# How narrow must a core level be before the atom moves?

At the K edge of germanium, an absorbed photon leaves the atom in a core-excited level that soon decays. Meanwhile the atom keeps vibrating. The figure compares the two motions in a simple model: exponential decay for a level of full width $\Gamma = 4$ eV (a round choice, not a computed width), and two harmonic modes of 37 and 12 meV, representing the optical and the slow zone-edge vibrations. Each mode starts at the centre of its swing, where the atom is fastest.

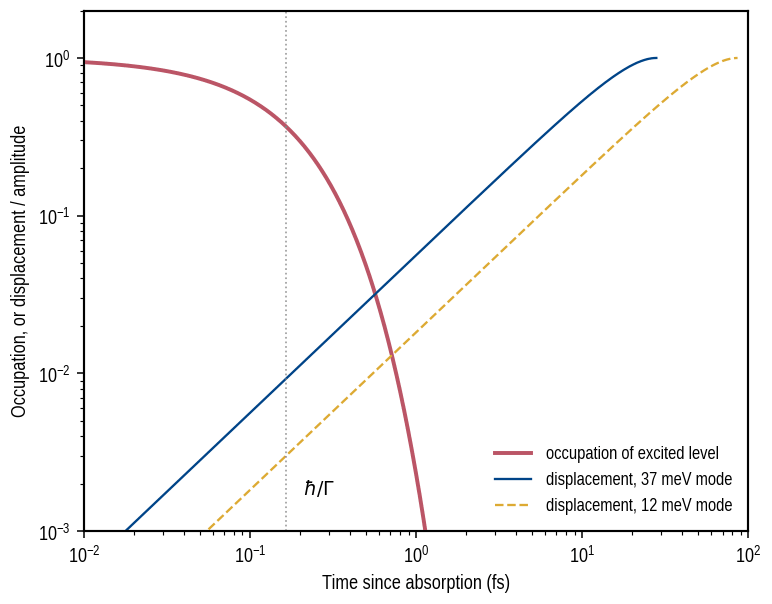

Treating the atom as frozen is a good approximation if neither mode covers more than a tenth of its amplitude within one lifetime $\hbar/\Gamma$. Suppose the level could be made narrower, with the vibrations unchanged. **At about what width would the approximation reach this limit?** ($\hbar = 0.658$ eV fs)

- **A.** 1.2 eV
- **B.** 0.37 eV
- **C.** 0.12 eV
- **D.** 0.024 eV

## Answer: B

Narrowing the level moves the dotted line to the right and leaves the blue and yellow lines where they are. The faster mode sets the limit, so follow the blue line up to $10^{-1}$. It gets there at about 1.8 fs, and $\Gamma = 0.658/1.8 \approx 0.37$ eV.

The dotted line offers a check. Read the height at which blue crosses it now, and divide 0.1 by that height. Because blue rises with slope one here, the quotient is the factor by which the lifetime may grow, and so the factor by which 4 eV must shrink.

## Why the others fail

**A** takes the time at which the red and blue curves cross, 0.57 fs. That crossing equates a probability with a fraction of an amplitude, so it marks no physical threshold. Blue is still well below a tenth there.

**C** applies the right criterion to the dashed line, which reaches a tenth at about 5.5 fs. By then the faster mode has covered some 30% of its amplitude.

**D** uses the end of the blue line, near 28 fs, where the atom has reached its turning point. A lifetime that long allows a full quarter-period of motion, far beyond the limit.

## The scale to remember

At 4 eV, motion *during* the lifetime is negligible. Even when red leaves the bottom of the plot, with one excitation in a thousand surviving, the faster mode has covered only about 6% of its amplitude.

The displacement already present at absorption is another matter. It is frozen in at full size, and it breaks the tetrahedral symmetry of the site. This is how heat can feed germanium's forbidden 006 reflection although the atom hardly moves while it is excited.